JUNCTION DEPTH ON A COARSE MESH: THE ERROR OF LINEAR INTERPOLATION

LECTURER: Conventions first. Depth x increases into the silicon. Your boron channelling tail is C(x) = C₀ exp(−x/L) with L = 10 nm, the donor background C_B is uniform, and the junction is the depth at which C = C_B. The nodal values are taken as exact, so any error comes from the interpolation between nodes.

STUDENT: And the cell that holds the junction?

LECTURER: It has width h, the value C₁ at its left node and C₂ = C₁ exp(−h/L) at its right node, with C₂ < C_B < C₁. Measure distances from the left node. The true junction is at s, the linearly interpolated one at t, and the error is δ = t − s. A positive δ means a junction placed too deep.

STUDENT: My mesh has h = 2 nm near the surface, but further down it coarsens to h = 100 nm. I worked out the largest possible δ for the coarse cell.

LECTURER: Your answer for that cell is wrong, so we label the attempt before you read it out.

WRONG ATTEMPT (its result is false for the coarse cell)

STUDENT: Let p be the straight line through the two nodal values.

(W1) The standard remainder of linear interpolation, for a point ξ in the cell, is
p(s) − C(s) = ½ C″(ξ) s(h − s).

(W2) The line p has constant slope, and C(s) = C_B. It therefore needs a further distance
δ = [p(s) − C(s)]/|p′| = C″(ξ) s(h − s)/(2|p′|)
to come down to C_B.

(W3) An exponential has C″/|C′| = 1/L. Hence C″(ξ)/|p′| = 1/L, and
δ = s(h − s)/(2L).

(W4) The product s(h − s) is largest at s = h/2, so
δ_max = h²/(8L) = 125 nm.

END OF WRONG ATTEMPT

THE SYMPTOM

LECTURER: Compare your last number with the width of the cell.

STUDENT: It is larger than 100 nm. But an upper bound may be loose without being false.

LECTURER: You didn't derive a bound. W3 is an equality, so W4 claims that the error is reached at s = h/2. Where would that put the interpolated junction?

STUDENT: At t = h/2 + h²/(8L), which is 175 nm from the left node. That is outside the cell.

LECTURER: And p falls from C₁ to C₂ across the cell, so it meets C_B between the two nodes. Both s and t lie between 0 and h, which forces |δ| < h. Your formula breaks this whenever h > 8L.

THE FAULTY LINE

STUDENT: I still don't see the mistake. The ratio C″/|C′| really is 1/L at every depth.

LECTURER: At every depth, yes, provided both derivatives are taken at the same depth. In W3 they are not. The curvature is C″(ξ) = C(ξ)/L². By the mean value theorem the slope of the line equals the slope of the curve at some other point η of the cell, so |p′| = C(η)/L. What you may write is

C″(ξ)/|p′| = (1/L) · C(ξ)/C(η).

STUDENT: So I set C(ξ)/C(η) equal to 1.

LECTURER: That is the slip. Two concentrations in one cell can differ by any factor up to exp(h/L). For h = 2 nm this limit is 1.22. For h = 100 nm it is 2.20 × 10⁴, because the tail falls by 4.34 decades within the cell. W3 is a small-h estimate: it becomes correct as h/L → 0, when exp(h/L) → 1.

THE MENDED DERIVATION

STUDENT: Then how do I get the error without knowing ξ and η?

LECTURER: Leave the remainder aside and solve for the crossing. The line meets the background where

C₁ − (C₁ − C₂) t/h = C_B.

Insert C₂ = C₁ exp(−h/L) and C_B = C₁ exp(−s/L), then divide by C₁:

t = h [1 − exp(−s/L)]/[1 − exp(−h/L)].

With r = h/L and u = s/L the error is

δ/L = r (1 − e^(−u))/(1 − e^(−r)) − u, for 0 ≤ u ≤ r.   (1)

No step has assumed that h is small.

STUDENT: Could δ be negative for some position of the junction?

LECTURER: No. The function 1 − e^(−u) is concave, so between u = 0 and u = r it lies above its chord: 1 − e^(−u) ≥ (u/r)(1 − e^(−r)). Multiply by r/(1 − e^(−r)) and you have δ ≥ 0. Equality holds at the two nodes. Linear interpolation never places this junction too shallow.

STUDENT: The worst case is still halfway between the nodes, I suppose.

LECTURER: Differentiate (1) with respect to u and set the result to zero:

r e^(−u)/(1 − e^(−r)) = 1.

Define g = r/(1 − e^(−r)). The stationary point is u* = ln g. The second derivative of (1) is −g e^(−u), which is negative, so this is the maximum. Since e^(−u*) = 1/g, equation (1) gives g(1 − 1/g) − ln g, or

δ_max = L (g − 1 − ln g), with g = (h/L)/[1 − exp(−h/L)].   (2)

For the coarse cell the worst position is s* = L ln g = 23.0 nm from the left node, not 50 nm.

STUDENT: And the worst error?

LECTURER: Equation (2) gives 67.0 nm. Your estimate was too large by a factor of 1.87.

STUDENT: What does the correct formula say at the midpoint, where I had put the worst case?

LECTURER: Set u = r/2 in (1). Because 1 − e^(−r) = (1 − e^(−r/2))(1 + e^(−r/2)), the result is

δ(h/2) = h/[1 + exp(−h/(2L))] − h/2 = (h/2) tanh[h/(4L)].

That is 49.3 nm in the coarse cell. The hyperbolic tangent stays below 1, so the interpolated junction stays inside the cell. For small h the tangent becomes h/(4L), and your h²/(8L) returns.

A CHECK WITH CONCENTRATIONS

STUDENT: I'd trust (2) more if I saw two depths and subtracted them.

LECTURER: Take C₁ = 10¹⁸ cm⁻³ and C_B = 10¹⁷ cm⁻³ in the coarse cell. The right node then has C₂ = 4.54 × 10¹³ cm⁻³. The true junction is at s = L ln(C₁/C_B) = 23.0 nm. The straight line gives t = h(C₁ − C_B)/(C₁ − C₂) = 90.0 nm. The difference is 67.0 nm.

STUDENT: That matches the maximum.

LECTURER: It does, because the maximum belongs to C₁/C_B = g, and here g = 10.0.

STUDENT: My post-processor interpolates the net doping C − C_B, not C. Does that rescue it?

LECTURER: No. Subtracting the same constant from both nodal values shifts the straight line by that constant. Its zero is the point where the old line met C_B, so t is unchanged.

WHEN THE SYMPTOM IS SILENT

STUDENT: Then my rule will be: if h²/(8L) comes out smaller than h, I can use it.

LECTURER: Test the rule on h = 50 nm. The estimate is 31.2 nm, which fits inside the cell. Equation (2) gives 24.2 nm. The estimate is still too large by a factor of 1.29, and the tail falls by 2.17 decades in that cell. An estimate larger than h proves the slip, but a smaller one doesn't prove its absence. The quantity to look at is h/L.

STUDENT: So where does h²/(8L) come from, if (2) contains a logarithm?

LECTURER: Expand (2) for small r. Write g = 1 + a with a = r/2 + r²/12 + O(r⁴). Then

g − 1 − ln g = a − ln(1 + a) = a²/2 − a³/3 + O(a⁴).

The first term is r²/8 + r³/24 + O(r⁴) and the second is −r³/24 + O(r⁴). The cubic parts cancel, which leaves

δ_max = h²/(8L) · [1 + O(h²/L²)], for h/L → 0.   (3)

STUDENT: And at the other end, for very wide cells?

LECTURER: There g/r → 1, so δ_max/h → (r − 1 − ln r)/r → 1. The worst error approaches the full cell width, growing like h and not like h².

Compare the estimate h²/(8L) with equation (2) as the cell width h grows, at fixed L = 10 nm; the third line is h itself. The estimate pulls visibly away from (2) well before it crosses the line of the full cell width at h = 8L = 80 nm. Equation (2) stays below that line throughout.

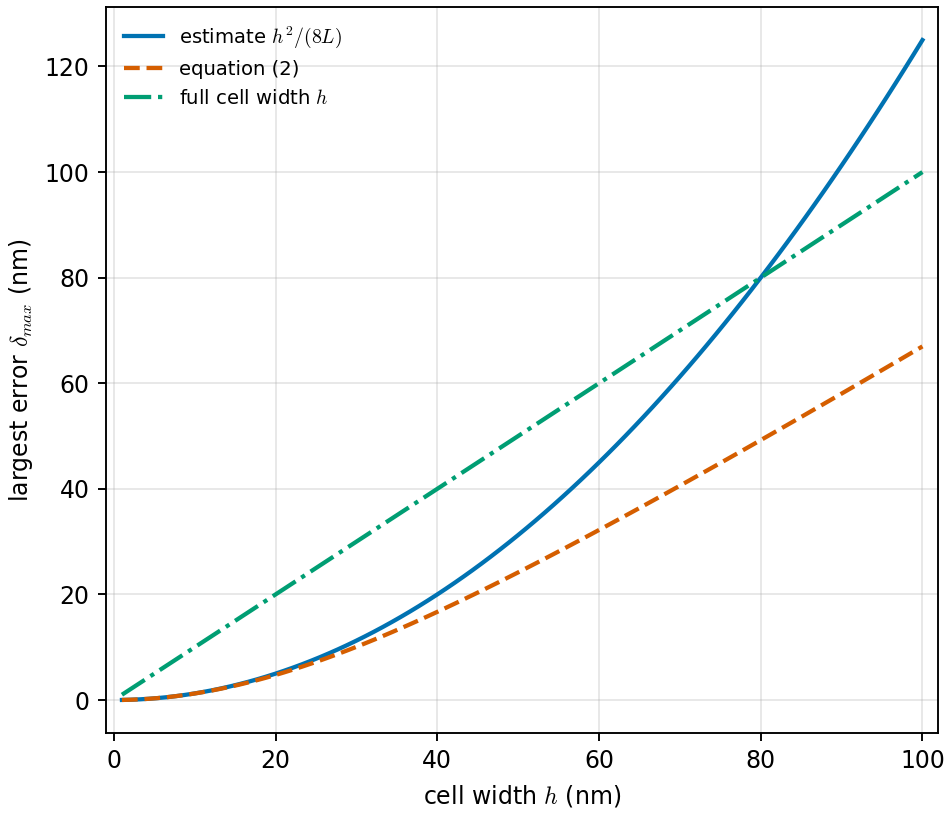

INTERPOLATING THE LOGARITHM

STUDENT: Must I refine the mesh all the way down, then?

LECTURER: Not for this purpose. Interpolate ln C instead of C. Between the nodes ln C = ln C₁ − x′/L, where x′ is the distance from the left node. This is a straight line, so linear interpolation of ln C reproduces it. The crossing with the constant ln C_B is at

t_log = h ln(C₁/C_B)/ln(C₁/C₂) = h (s/L)/(h/L) = s.   (4)

The error is zero for every h.

STUDENT: That sounds too good. What went into it?

LECTURER: Exact nodal values, one decay length L across the whole cell, and a uniform background. The last premise makes ln C_B a single number, so (4) needs no knowledge of the background between the nodes. With the concentrations of our check, (4) gives 23.0 nm, the true junction.

STUDENT: Could I take the logarithm of the net doping instead?

LECTURER: No. C − C_B is negative at the right node, so it has no real logarithm there. Interpolate ln C and compare it with ln C_B.

THE SIZE OF THE ERROR

STUDENT: So what is the error on my fine mesh, with L = 10 nm and h = 2 nm?

LECTURER: There h/L = 0.2, and the tail falls by 0.0869 decades per cell. Equation (2) gives

δ_max = 0.04997 nm,

which is 2.5 percent of the cell width. The small-h estimate gives 0.05000 nm and is too large by 2.8 × 10⁻⁵ nm.

STUDENT: So the formula I used was sound for the fine mesh, and I carried it to a cell where its premise had gone.

LECTURER: Yes. Here are the largest errors of linear interpolation for L = 10 nm:

h = 2 nm: estimate h²/(8L) = 0.05000 nm, equation (2) = 0.04997 nm
h = 50 nm: estimate h²/(8L) = 31.2 nm, equation (2) = 24.2 nm
h = 100 nm: estimate h²/(8L) = 125 nm, equation (2) = 67.0 nm

In all three cells the linear junction is too deep wherever it lies between the nodes, and under the premises of (4) the logarithmic one is exact.